# Appendix A. Limits and scaling of the polarisation quantum defect

## A.1 Model and conventions

A nonrelativistic, spinless electron of mass $m_e$ and charge $-q_e$ moves around an infinitely heavy spherical core of net charge $Zq_e$. The core has a dipole polarisability volume $\alpha_d$ and is taken to respond linearly and instantaneously to the electron's field $F=q_e/(4\pi\varepsilon_0r^2)$. The induced dipole lowers the energy by $2\pi\varepsilon_0\alpha_dF^2$, so that outside a core radius $r_c$

$$H=\frac{p^2}{2m_e}-\frac{C_1}{r}-\frac{C_4}{2r^4},\qquad C_1=\frac{Zq_e^2}{4\pi\varepsilon_0},\qquad C_4=\frac{\alpha_dq_e^2}{4\pi\varepsilon_0}.\tag{A1}$$

The potential inside $r_c$ is left unspecified. Unless a unit is shown, quantities are in atomic units: lengths in Bohr radii $a_0$, energies in hartrees and actions in $\hbar$. Then $C_1=Z$ and $C_4=\alpha_d$.

Orbits are quantised by giving the angular momentum the value $k=l+\tfrac12$ and the radial action $I_r=(2\pi)^{-1}\oint p_r\,dr$ the value $n_r+\tfrac12$, with $l,n_r=0,1,2,\dots$ The principal quantum number is $n=I_r+k=n_r+l+1$. The effective quantum number $\nu$ and the quantum defect $\delta$ are defined by

$$E=-\frac{Z^2}{2\nu^2},\qquad \nu=n-\delta,\tag{A2}$$

with the energy measured from the ionisation threshold. A positive defect lowers the level. "At threshold" means $n\to\infty$ at fixed $k$.

## A.2 Dimensional analysis

The four quantities $m_e$, $C_1$, $C_4$ and $\hbar$ involve three dimensions and form one independent dimensionless group,

$$\lambda=\frac{m_e^3C_1^2C_4}{\hbar^6}=\frac{Z^2\alpha_d}{a_0^3}.\tag{A3}$$

In atomic units the substitution $r=\rho/Z$ turns the Hamiltonian into $Z^2[p_\rho^2/2-1/\rho-\lambda/(2\rho^4)]$. The core radius supplies a second group, $Zr_c$, which does not enter the motion on an orbit that stays outside the core.

The classical problem contains no $\hbar$, and the angular momentum takes its place in (A3). The coupling and the binding energy of an orbit are therefore measured by

$$g=\frac{\lambda}{k^6},\qquad s=\frac{k^2}{\nu^2}.\tag{A4}$$

At the radius $k^2/Z$ the polarisation energy is $g/2$ times the Coulomb energy. With $u=k^2/(Zr)$ the radial momentum obeys $p_r^2=(Z/k)^2P(u)$, and the radial action becomes $I_r=kJ$, where

$$J(s,g)=\frac1\pi\int_{u_-}^{u_+}\frac{\sqrt{P(u)}}{u^2}\,du,\qquad P(u)=-s+2u-u^2+gu^4.\tag{A5}$$

The zeros $u_-$ and $u_+$ of $P$ are the apocentre and the pericentre in the outer, Coulomb-like well. For $g=0$ the integral is the Kepler action $J=s^{-1/2}-1$, which gives $\nu=n$. For nonzero $g$, the relation $\delta=I_r+k-\nu$ gives

$$\delta=k\left[J(s,g)-s^{-1/2}+1\right].\tag{A6}$$

The four parameters $\alpha_d$, $Z$, $k$ and $\nu$ thus enter $\delta/k$ through the two numbers $g$ and $s$. Two ions with equal $Z^2\alpha_d$ have equal defects on all orbits that avoid both cores.

## A.3 The Born–Heisenberg defect and its limits in $k/n$

To first order in a perturbation, the energy shift at fixed actions is the time average of the perturbation over the unperturbed orbit. The Kepler ellipse has

$$r=\frac{k^2}{Z(1+e\cos\varphi)},\qquad e^2=1-\sigma,\qquad \sigma=\frac{k^2}{n^2},$$

and the period $2\pi n^3/Z^2$. Conservation of angular momentum gives $dt=r^2d\varphi/k$, so that

$$\langle r^{-j}\rangle=\frac{Z^j\,M_{j-2}(e^2)}{n^3k^{2j-3}},\qquad M_j(w)=\frac1{2\pi}\int_0^{2\pi}(1+\sqrt w\cos\varphi)^j\,d\varphi.\tag{A7}$$

The binomial theorem gives $M_0=1$ and

$$M_2=1+\tfrac12w,\qquad M_4=1+3w+\tfrac38w^2,\qquad M_6=1+\tfrac{15}2w+\tfrac{45}8w^2+\tfrac5{16}w^3.$$

The polarisation shift is then

$$\Delta E=-\frac{\alpha_d}{2}\langle r^{-4}\rangle=-\frac{\alpha_dZ^4}{4n^3k^5}\left(3-\frac{k^2}{n^2}\right).$$

To first order in $\delta$, (A2) reads $\Delta E=-Z^2\delta/n^3$. Comparison gives the Born–Heisenberg defect, labelled K for the Kepler average:

$$\delta_K=\frac{Z^2\alpha_d}{4k^5}\left(3-\frac{k^2}{n^2}\right).\tag{A8}$$

A neutral atom has $Z=1$. At fixed $\alpha_d$ the defect grows as $Z^2$ and the shift as $Z^4$, so a core charge of 2 multiplies them by 4 and 16. Along a sequence of cores for which $\alpha_d\propto Z^{-4}$, the defect falls as $Z^{-2}$ and the shift is constant.

**Elongated orbits, $k\ll n$.** The defect tends to the Rydberg constant term $3\lambda/(4k^5)$, and the shift falls as $n^{-3}$. The correction is the Ritz term $-\lambda/(4k^3n^2)$, whose magnitude relative to the constant is $k^2/(3n^2)$. Because $k<n$, this ratio stays below $1/3$, and the two terms do not cross. The defect lies within a fraction $\eta$ of its threshold value when

$$n>\frac{k}{\sqrt{3\eta}}.\tag{A9}$$

**Nearly circular orbits, $k\to n$.** In terms of the eccentricity, (A8) is $\delta_K=\lambda(1+e^2/2)/(2k^5)$. The highest angular momentum in a shell has $k=n-\tfrac12$, for which

$$\delta_K=\frac{\lambda}{2n^5}\left[1+\frac3n+O(n^{-2})\right].$$

The leading shift, $-\alpha_dZ^4/(2n^8)$, is the polarisation potential at the circular radius $n^2/Z$. The exponent of $n$ in the shift is therefore $-3$ at threshold for fixed $k$, and $-8$ at fixed $k/n$.

## A.4 Weak coupling and the Rydberg–Ritz formula

Higher orders in $g$ follow from (A5). Write the integral as a loop in the complex $u$ plane around both turning points, so that it can be differentiated under the integral sign. With $w=1-s$ one has $P=w-(u-1)^2+gu^4$, and each derivative with respect to $g$ acts on the integrand as $u^4\,\partial/\partial w$.

The $m$th derivative at $g=0$ thus contains the weight $u^{4m-2}$ and $m$ derivatives with respect to $w$. One of these turns $\sqrt P$ into $1/(2\sqrt P)$, and the substitution $u=1+\sqrt w\cos\varphi$ reduces the remaining integral to $M_{4m-2}$. Hence

$$\delta=k\sum_{m\ge1}g^mJ_m(s),\qquad J_m=\frac{1}{2\,m!}\,\frac{d^{m-1}M_{4m-2}}{dw^{m-1}}\bigg|_{w=1-s}.\tag{A10}$$

The first two coefficients are

$$J_1=\frac{3-s}{4},\qquad J_2=\frac{15}{64}\left(21-14s+s^2\right).$$

Since $M_{4m-2}$ has degree $2m-1$ in $w$, the coefficient $J_m$ is a polynomial of degree $m$ in $s$. Collecting powers of $s=k^2/\nu^2$ gives the Rydberg–Ritz formula

$$\delta=\delta_0+\frac{\delta_2}{(n-\delta)^2}+\frac{\delta_4}{(n-\delta)^4}+\dots,\tag{A11}$$

whose coefficients through second order in $\lambda$ are

$$\delta_0=\frac{3\lambda}{4k^5}+\frac{315\lambda^2}{64k^{11}},\qquad \delta_2=-\frac{\lambda}{4k^3}-\frac{105\lambda^2}{32k^9},\qquad \delta_4=\frac{15\lambda^2}{64k^7}.\tag{A12}$$

For $j\ge1$ the coefficient of $\nu^{-2j}$ first appears at order $\lambda^j$. At first order the series stops after the Ritz term and reproduces (A8).

The distinction between $n$ and $\nu$ in the Ritz term enters at second order. Inserting $s=\sigma(1+2\delta/n+\dots)$ into $J_1$ changes the defect by the fraction $-g\sigma^{3/2}/2$. At fixed $n$, therefore,

$$\delta=\delta_K\left[1+g\,f(\sigma)+O(g^2)\right],\qquad f(\sigma)=\frac{15(21-14\sigma+\sigma^2)}{16(3-\sigma)}-\frac{\sigma^{3/2}}{2}.\tag{A13}$$

The relative correction is $105g/16$ at threshold and $13g/4$ for a circular orbit.

At threshold all orders can be written down. The $m$th term of the binomial expansion of $\sqrt P/u^2$ is $\binom{1/2}{m}g^mu^{3m-3/2}(2-u)^{1/2-m}$. Its loop integral is Euler's beta integral, continued analytically in the exponent, and gives

$$J_m(0)=\frac{4^m\,\Gamma(3m-\tfrac12)}{2\sqrt\pi\;m!\,(2m)!}.\tag{A14}$$

These coefficients are positive, and the ratio of successive ones tends to 27. The threshold series has the radius of convergence $g=1/27$.

## A.5 Strong coupling and the loss of the barrier

Let the potential in (A1) be continued for the moment to all $r>0$. In units of $Z^2/k^2$ the effective radial potential is $U=(u^2-2u-gu^4)/2$, and $P=-s-2U$. A stationary point of $U$ satisfies $u-1-2gu^3=0$. The coupling and the energy at that point are

$$g=\frac{u-1}{2u^3},\qquad s=\frac{u(3-u)}{2}.\tag{A15}$$

The first expression rises from zero at $u=1$ to a maximum of $2/27$ at $u=3/2$ and then falls towards zero. The branch $1<u<3/2$ is the bottom of the outer well. The branch $u>3/2$ is the top of the centrifugal barrier, which lies at the ionisation threshold when $u=3$ and $g=1/27$. There are three regimes.

1. For $g<1/27$ the barrier rises above threshold and confines the whole Rydberg series to the outer well.
2. For $1/27<g<2/27$ the barrier top lies at a positive value $s_b$ of $s$. The confined levels have $\nu<k/\sqrt{s_b}$ and are finite in number. Equation (A15) gives $ds_b/dg=u^4$, so near the lower end of this range $s_b\simeq3(27g-1)$, and the bound on $\nu$ diverges as $(27g-1)^{-1/2}$.
3. For $g>2/27$ there is no outer well. Every bound orbit reaches the core, and its defect depends on the unspecified interior potential.

The two boundaries lie at the angular momenta

$$k_c=(27\lambda)^{1/6},\qquad k_w=2^{-1/6}k_c.\tag{A16}$$

Both scale as $Z^{1/3}\alpha_d^{1/6}$. The boundary $k_c$ coincides with the limit of convergence of the threshold series.

The threshold defect stays finite at $k_c$. For $s=0$ and $g=1/27$ the polynomial factorises as $P=u(u-3)^2(u+6)/27$, and on $0<u<3$

$$\frac{\sqrt P}{u^2}=-\frac{d}{du}\,\frac{(u+6)^{3/2}}{\sqrt{27u}}.$$

The upper limit $u=3$ contributes $-3$ to the integral. The Coulomb integrand subtracted in (A6) has the antiderivative $-2\sqrt{(2-u)/u}-2\arcsin\sqrt{u/2}$, which contributes $-\pi$ at $u=2$. At the lower limit both antiderivatives diverge as $-2\sqrt{2/u}$, and their difference vanishes. Thus

$$\delta_0(k_c)=k_c\left(1-\frac3\pi\right).\tag{A17}$$

The first-order value at the same point is $k_c/36$. Because all the coefficients (A14) are positive, the ratio of the full threshold defect to its first-order value increases monotonically with $g$, from 1 to $36(1-3/\pi)$, which is 1.62.

**The core radius.** At threshold the pericentre solves $2-u+gu^3=0$. For small $g$ this gives $u_+=2+8g+\dots$, or

$$r_{\min}=\frac{k^2}{2Z}\left(1-4g+\dots\right).$$

For any $s\ge0$ and $g<1/27$ one has $P(3)=81g-3-s<0$, so $u_+<3$ and $r_{\min}>k^2/(3Z)$. The whole series therefore stays outside the core, and (A6) applies to it, if

$$k>k_c\quad\text{and}\quad k\ge k_p=\sqrt{3Zr_c}.\tag{A18}$$

If $k_c<k_p$, the threshold orbit enters the core before the barrier is lost as $k$ is lowered.

## A.6 Small and large angular momentum in wave mechanics

Define the first-order wave-mechanical defect $\delta_Q$ by the expectation value of $-\alpha_d/(2r^4)$, continued to $r=0$, in the hydrogenic state $(n,l)$. In the scaled radius $\rho=Zr$ these states have $\langle\rho^{-2}\rangle=1/(n^3k)$. For $j>-2k$ they obey Kramers' relation

$$\frac{j+1}{n^2}\langle\rho^j\rangle-(2j+1)\langle\rho^{j-1}\rangle+j\left(k^2-\frac{j^2}4\right)\langle\rho^{j-2}\rangle=0.$$

The choice $j=-1$ gives $\langle\rho^{-3}\rangle=\langle\rho^{-2}\rangle/(k^2-\tfrac14)$. The choice $j=-2$ gives $2(k^2-1)\langle\rho^{-4}\rangle=3\langle\rho^{-3}\rangle-\langle\rho^{-2}\rangle/n^2$. For $l\ge1$ it follows that

$$\delta_Q=\frac{\lambda n^3}{2}\langle\rho^{-4}\rangle=\frac{\lambda\left[3-(k^2-\frac14)/n^2\right]}{4k\,(k^2-1)(k^2-\frac14)}.\tag{A19}$$

This is again a constant plus a term in $n^{-2}$. Its ratio to (A8) is independent of $\lambda$, and at threshold

$$\frac{\delta_Q}{\delta_K}=\frac{k^4}{(k^2-1)(k^2-\frac14)}=1+\frac{5}{4k^2}+\frac{21}{16k^4}+\dots\tag{A20}$$

Using $k+d$ in place of $k$ in (A8) would multiply this ratio by $(1+d/k)^5$ and add a correction $5d/k$. The assignment $k=l+\tfrac12$ is thus the one that removes the error of order $1/k$. At the small-$k$ end the threshold ratio is $81/40$ for $l=1$. For $l=0$ the expectation value diverges, because the wave function is nonzero at the origin.

The wave-mechanical correction $5/(4k^2)$ and the second-order correction $105\lambda/(16k^6)$ are equal at

$$k_x=\left(\frac{21\lambda}{4}\right)^{1/4}.\tag{A21}$$

Above $k_x$ the wave-mechanical term is the larger of the two.

The part of $\delta_Q$ that comes from $r<r_c$ can be bounded. The Laguerre polynomials satisfy $|\exp(-x/2)L_m^{(a)}(x)|\le L_m^{(a)}(0)$ for $x,a\ge0$. The normalised radial function therefore obeys

$$R_{nl}^2\le\frac{4Z^3(2Zr)^{2l}}{n^3[(2l+1)!]^2}\prod_{j=1}^{l}\left(1-\frac{j^2}{n^2}\right).$$

Replacing the product by 1 and integrating $R_{nl}^2/r^2$ up to $r_c$ gives

$$\delta_{\rm in}\le\frac{4\lambda\,(2Zr_c)^{2l-1}}{(2l-1)\,[(2l+1)!]^2}.\tag{A22}$$

At fixed $Zr_c$ this bound decreases faster than any power of $l$.

## A.7 Crossovers with other terms in the Hamiltonian

**A shorter-range potential.** Add to (A1) a term $-\alpha_db^2/(2r^6)$, where $b$ is a length. By (A7) its first-order defect is

$$\delta_b=\frac{\alpha_db^2Z^4}{16k^9}\left(35-30\sigma+3\sigma^2\right).$$

At threshold

$$\frac{\delta_b}{\delta_K}=\left(\frac{k_b}{k}\right)^4,\qquad k_b=\left(\frac{35Z^2b^2}{12}\right)^{1/4}.\tag{A23}$$

The dipole term is the larger one for $k>k_b$.

**Relativistic kinetic energy.** The leading correction to the kinetic energy is $-p^4/(8c^2)$, where $c$ in atomic units is the inverse fine-structure constant. On the unperturbed orbit it equals $-(E+Z/r)^2/(2c^2)$. The averages $\langle r^{-1}\rangle=Z/n^2$ and $\langle r^{-2}\rangle=Z^2/(n^3k)$ hold both for the Kepler orbit and for the hydrogenic state, and they give

$$\delta_{\rm rel}=\frac{Z^2}{2c^2}\left(\frac1k-\frac{3}{4n}\right).\tag{A24}$$

At threshold this falls as $k^{-1}$, more slowly than the polarisation defect, and

$$\frac{\delta_{\rm rel}}{\delta_K}=\left(\frac{k}{k_r}\right)^4,\qquad k_r=\left(\frac{3\alpha_dc^2}{2}\right)^{1/4}.\tag{A25}$$

Both defects are proportional to $Z^2$, so $k_r$ is independent of the core charge. At threshold the relativistic defect exceeds the polarisation defect for $k>k_r$.

The leading relative corrections to the threshold value $3\lambda/(4k^5)$ thus have four different powers of $k$:

| Origin | Relative correction | Power of $k$ |
|---|---|---|
| Second order in $\alpha_d$ | $105\lambda/(16k^6)$ | $-6$ |
| Added $r^{-6}$ potential | $(k_b/k)^4$ | $-4$ |
| Wave mechanics | $5/(4k^2)$ | $-2$ |
| Relativistic kinetic energy | $(k/k_r)^4$ | $+4$ |

The last two are both positive and vary in opposite directions. Setting the derivative of their sum to zero gives a minimum at

$$k_*=\left(\frac{5k_r^4}{8}\right)^{1/6},\tag{A26}$$

where the sum equals $15/(8k_*^2)$.

## A.8 Numbers for a core of charge 2

The high-$l$ Rydberg levels of an ion such as Mg⁺ or Ca⁺ have one electron outside a closed-shell core with $Z$ = 2. Two model ions of this kind are considered, with assumed polarisabilities of 0.5 $a_0^3$ (model I) and 3 $a_0^3$ (model II). Both have an assumed core radius $r_c$ = 1.5 $a_0$ and an assumed length $b$ = 1 $a_0$. The numbers below are properties of these models.

| Scale | Model I | Model II |
|---|---|---|
| Coupling $\lambda$ | 2 | 12 |
| Loss of the outer well, $k_w$ | 1.73 | 2.33 |
| Barrier top at threshold, $k_c$ | 1.94 | 2.62 |
| Core avoidance, $k_p$ | 3 | 3 |
| Second order equal to wave correction, $k_x$ | 1.80 | 2.82 |
| $r^{-6}$ term equal to dipole term, $k_b$ | 1.85 | 1.85 |
| Minimum of wave plus relativistic terms, $k_*$ | 4.54 | 6.13 |
| Relativistic crossover, $k_r$ | 10.9 | 17.0 |

In both models $k_c<k_p$, so the threshold orbit meets the core before it loses its barrier. Every series with $l\ge3$ satisfies (A18) and also lies above $k_x$ and $k_b$. At $k_*$ the wave-mechanical and relativistic terms together amount to 9.1% of the threshold defect in model I and 5.0% in model II.

The angular momentum $k$ decides which correction to the threshold defect matters most, as the logarithmic plot of the four leading terms shows for model II ($Z$ = 2, $\alpha_d$ = 3 $a_0^3$, $b$ = 1 $a_0$), starting from $k_p$ = 3. The second-order and $r^{-6}$ terms fall fastest and lie below the wave-mechanical term for every $l\ge3$. The sum of the wave-mechanical and relativistic terms passes through its minimum at $k_*$ = 6.13 and then approaches the rising relativistic term, which equals the polarisation defect itself at $k_r$ = 17.0.

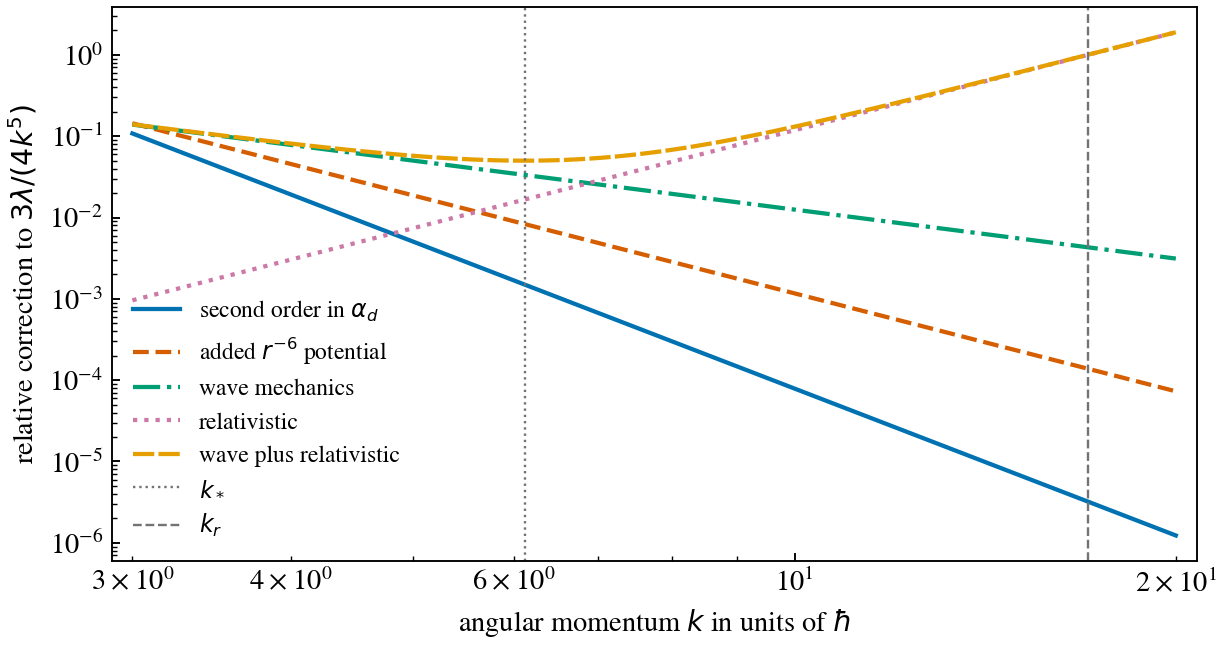

The next table follows the shell $n$ = 20 from $l=4$ to its highest angular momentum, using (A8), (A13), (A19) and (A24). The last column is the magnitude $Z^2\delta_Q/n^3$ of the first-order polarisation shift, expressed as a frequency. The ratio $\delta_Q/\delta_K$ is common to the two models.

| $l$ | $\delta_K$ (I) | $\delta_K$ (II) | $\delta_Q/\delta_K-1$ | $gf$ (II) | $\delta_{\rm rel}/\delta_Q$ (I) | Shift (II), MHz |
|---|---|---|---|---|---|---|
| 4 | 7.99 × 10⁻⁴ | 0.00480 | 0.0653 | 0.00931 | 0.0231 | 1.68 × 10⁴ |
| 6 | 1.25 × 10⁻⁴ | 7.48 × 10⁻⁴ | 0.0306 | 0.00100 | 0.0964 | 2540 |
| 8 | 3.18 × 10⁻⁵ | 1.91 × 10⁻⁴ | 0.0178 | 1.95 × 10⁻⁴ | 0.264 | 638 |
| 12 | 4.28 × 10⁻⁶ | 2.57 × 10⁻⁵ | 0.00830 | 1.73 × 10⁻⁵ | 1.05 | 85.1 |
| 19 | 3.63 × 10⁻⁷ | 2.18 × 10⁻⁶ | 0.00360 | 7.57 × 10⁻⁷ | 4.02 | 7.20 |

In model I the relativistic defect overtakes the polarisation defect between $l=11$ and $l=12$. In model II it is still the smaller of the two at $l=19$, where $\delta_{\rm rel}/\delta_Q$ is 0.671. For $l=4$ the bound (A22) limits the share of $\delta_Q$ from inside the core to 0.29% in either model.

The $l=4$ series of model II has $g$ = 0.00145. Its Rydberg–Ritz coefficients (A12) are $\delta_0$ = 0.00492, $\delta_2$ = −0.0335 and $\delta_4$ = 9.03 × 10⁻⁴. By (A9), its first-order defect lies within a fraction 0.01 of the threshold value for $n$ above 26.0. At $n$ = 20 the Born–Heisenberg formula gives 0.0047950, and the second-order expression (A13) gives 0.0048397. Numerical integration of (A5) at the second-order energy gives, through (A6), a defect of 0.0048404.